# Uniform current in the self partial inductance of a rectangular line

## Result and premise

Straight line: length $l$, width $w$, thickness $t$, with $l\gg w+t$. Permeability $\mu_0$ everywhere. The current is the same at every point along the length, and the field of the return path is left out (partial inductance). For current spread **uniformly over the cross-section**,

$$L_0\approx\frac{\mu_0 l}{2\pi}\left[\ln\frac{2l}{w+t}+\frac12+\frac{w+t}{3l}\right].$$

The premise examined here is the uniform current. Dropping it lowers $L$ by a term of order $\omega^2$, derived below for a thin line.

## Where the premise enters

**Two filaments.** Neumann's integral for parallel filaments of length $l$ at distance $d\ll l$ gives

$$M(d)=\frac{\mu_0 l}{2\pi}\left[\ln\frac{2l}{d}-1+\frac dl+O\!\left(\frac{d^2}{l^2}\right)\right].$$

**Average.** The line is a bundle of filaments. Its inductance is the average of $M(d)$ over all pairs, each filament weighted by its share of the current. Uniform current makes the weights equal, so that two purely geometric means remain:

- $\langle\ln d\rangle=\ln(\text{geometric mean distance})$, with the geometric mean distance taken as 0.2235 $(w+t)$;
- $\langle d\rangle$, taken as $(w+t)/3$, which is its value for $t\to0$ extended to finite $t$.

The first mean turns $-1$ into +0.498, rounded to $1/2$ in the formula.

If the current redistributes, the weights depend on frequency, and so does $L$.

## Model without the premise

Further premises for the correction:

- thin line, $t\ll w$: the current density may vary across the width but not through the thickness;
- leading order in $w/l$: the term $d/l$ is dropped when the redistribution is computed;
- equipotential end faces: every filament has the same voltage $V$;
- no current in the substrate;
- time factor $e^{i\omega t}$, conductivity $\sigma$.

Let $\xi\in[0,1]$ be the position across the width in units of $w$. Write the current per unit width as $(I/w)\,k(\xi)$. Angle brackets now denote the mean over $\xi$, so $\langle k\rangle=1$. Define

$$R_0=\frac{l}{\sigma wt},\qquad p=\frac{\omega\mu_0\sigma wt}{2\pi}=\mu_0\sigma wt f,$$

$$(Gk)(\xi)=-\int_0^1 k(\xi')\ln|\xi-\xi'|\,d\xi'.$$

The resistive plus inductive voltage of the filament at $\xi$ is

$$\frac{V}{I}=R_0\left\{k+ip\left[\ln\frac{2l}{w}-1+Gk\right]\right\}.\tag{1}$$

The left side does not depend on $\xi$. Two equations follow.

**Mean of (1):** the impedance,

$$Z=R_0+i\omega\,\frac{\mu_0l}{2\pi}\left[\ln\frac{2l}{w}-1+\langle Gk\rangle\right].\tag{2}$$

**Equation (1) minus its mean:** the current profile,

$$k=1-ip\,\big(Gk-\langle Gk\rangle\big).\tag{3}$$

## Zeroth order

Set $k=1$. Splitting the integral at $\xi$ gives

$$G1=1-\xi\ln\xi-(1-\xi)\ln(1-\xi),\qquad\langle G1\rangle=\frac32.$$

Equation (2) then has the bracket $\ln(2l/w)+1/2$, the thin-line form of the result without its $d/l$ term.

The part of $G1$ that varies across the line is

$$g(\xi)=G1-\frac32=-\frac12-\xi\ln\xi-(1-\xi)\ln(1-\xi).$$

It equals $\ln2-1/2>0$ at the centre and $-1/2$ at the edges. A filament at the centre links more flux than one at the edge. That difference drives the redistribution.

## First correction

**Current.** Iterating (3) once gives $k=1-ipg+O(p^2)$. The added current is in quadrature with $I$, has zero total, and equals $+ip/2$ at the edges.

**Second iteration.**

$$k=1-ipg-p^2\big(Gg-\langle Gg\rangle\big)+O(p^3).$$

**Impedance.** The kernel of $G$ is symmetric, so $\langle Gk\rangle=\langle k\,G1\rangle=3/2+\langle gk\rangle$. With $\langle g\rangle=0$,

$$\langle Gk\rangle=\frac32-ip\langle g^2\rangle-p^2\Lambda+O(p^3),\qquad \Lambda=\langle g\,Gg\rangle.$$

Insert this in (2) and separate real and imaginary parts:

$$\boxed{\;L=L_0-\frac{\mu_0l}{2\pi}\,\Lambda p^2,\qquad R=R_0\left(1+\langle g^2\rangle p^2\right)\;}$$

to order $p^2$. The mean square is elementary:

$$\langle g^2\rangle=\frac{7}{12}-\frac{\pi^2}{18}=\;$$ 0.0350.

**The constant $\Lambda$.** Put $\xi=(1+\cos\theta)/2$ and $\xi'=(1+\cos\theta')/2$. The Fourier series of the logarithm reads

$$-\ln|\xi-\xi'|=\ln4+2\sum_{n\ge1}\frac{\cos n\theta\,\cos n\theta'}{n}.\tag{4}$$

For a real function $\varphi$ of zero mean the constant drops out:

$$\langle\varphi\,G\varphi\rangle=\sum_{n\ge1}\frac2n\,c_n^2,\qquad c_n=\int_0^1\varphi(\xi)\cos n\theta\,d\xi.\tag{5}$$

This is positive unless $\varphi=0$, so $\Lambda>0$ and **the correction lowers $L$**.

For $\varphi=g$ the odd coefficients vanish by symmetry, and

$$\Lambda=\sum_{m\ge1}\frac{c_{2m}^2}{m}.$$

The coefficients follow by integration by parts, with $dg/d\theta=-\sin\theta\,\ln\tan(\theta/2)$ and

$$\int_0^\pi\sin(2a\theta)\,\ln\tan\frac\theta2\,d\theta=-2h_a,\qquad h_a=\frac1a\sum_{k=1}^{a}\frac1{2k-1},\qquad h_0=0.$$

The result is

$$c_{2m}=\frac1{2(4m^2-1)}+\frac{h_{m+1}-h_m}{4(2m+1)}-\frac{h_m-h_{m-1}}{4(2m-1)}.$$

The sum carried to $m=6$ gives $\Lambda=$ 0.0139.

## How far the $p^2$ term reaches

Let $H\varphi=G\varphi-\langle G\varphi\rangle$ act on functions of zero mean. Its kernel is symmetric and square-integrable, so $H$ has a complete orthonormal set of eigenfunctions $e_j$. By (5) the eigenvalues $\lambda_j$ are positive. With $g_j=\langle g e_j\rangle$, solving (3) mode by mode gives the reduction $D$ of the bracket to all orders in $p$:

$$D(p)=\sum_j g_j^2\,\frac{p^2\lambda_j}{1+p^2\lambda_j^2}.\tag{6}$$

**Error of the first correction.** Each term of (6) lies below its $p^2$ part. The kernel of $G$ is nonnegative on $[0,1]$, so the Schur test bounds every $\lambda_j$ by the maximum of $G1$, which is $1+\ln2$. Hence

$$0\le\Lambda p^2-D\le p^2(1+\ln2)^2\,\Lambda p^2.$$

The iteration converges for $p(1+\ln2)<1$.

**Ceiling at any frequency.** Every term of (6) grows with $p$ towards $g_j^2/\lambda_j$. Let $S_J$ be the sum of these limits over $j\le J$, and take the trial profile $k=1-\sum_{j\le J}(g_j/\lambda_j)e_j$. Then

$$\langle k\,Gk\rangle=\frac32-2S_J+S_J=\frac32-S_J.$$

By (4), any real profile of mean 1 has $\langle k\,Gk\rangle\ge\ln4$. So $S_J\le 3/2-\ln4$ for every $J$, and

$$D(p)\le\frac32-\ln4=\;$$ 0.114.

Within the thin-line model, lateral redistribution cannot lower the bracket by more than this.

The first correction $\Lambda p^2$ crosses the ceiling at $p=$ 2.86, where the reduction to all orders, $D(p)$, is still well below it. Both are plotted against $p$ for the thin-line model, with $D(p)$ computed by expanding the current profile in the six lowest nonconstant even Legendre polynomials across the width. At small $p$ the two curves merge.

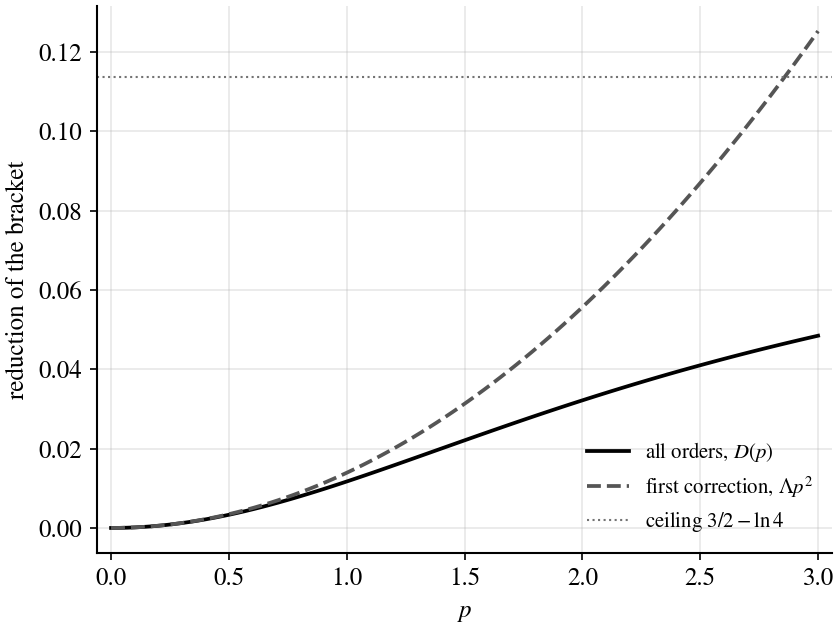

## Size for a plated line

Model of a plated metal line on a semiconductor substrate: $w=$ 20 µm, $t=$ 2 µm, $l=$ 1 mm, and an assumed conductivity of 4 × 10⁷ S/m. The numbers below belong to this model.

**Uniform current.** The bracket of $L_0$ is 5.017. Averaging $\ln(2l/d)-1+d/l$ over the full rectangle by numerical integration gives 5.015. The formula yields $L_0=$ 1.00 nH.

**First correction.** The thin-line value of $\Lambda$ is applied to this line. The last column is the bound $p^2(1+\ln2)^2$ on the relative overestimate of the drop.

| $f$ (MHz) | $p$ | drop in $L$ (pH) | drop$/L_0$ | bound |
|---|---|---|---|---|
| 25 | 0.0503 | 0.00703 | 7.01 × 10⁻⁶ | 0.00724 |
| 50 | 0.101 | 0.0281 | 2.80 × 10⁻⁵ | 0.0290 |
| 100 | 0.201 | 0.113 | 1.12 × 10⁻⁴ | 0.116 |

**Ceiling.** The largest drop that the thin-line model permits at any frequency is 22.7 pH, or 2.27 % of $L_0$.

**Scaling.** At small $p$ the drop grows as $(\sigma wtf)^2$ at fixed length. Doubling the thickness has the same effect on it as doubling the frequency, as long as the premises hold.

## Exercise

At what frequency does the $p^2$ term raise the resistance of this line by 1 %, and by what fraction has the inductance then fallen to the same order?

**Solution.** Set $\langle g^2\rangle p^2$ equal to the given rise. This gives $p=$ 0.534, which satisfies $p(1+\ln2)<1$. From $f=p/(\mu_0\sigma wt)$, the frequency is 266 MHz. To order $p^2$, the inductance has fallen by $(\mu_0l/2\pi)\Lambda p^2/L_0=$ 0.0792 %. To this order, the relative change of the resistance of this line is larger than that of the inductance.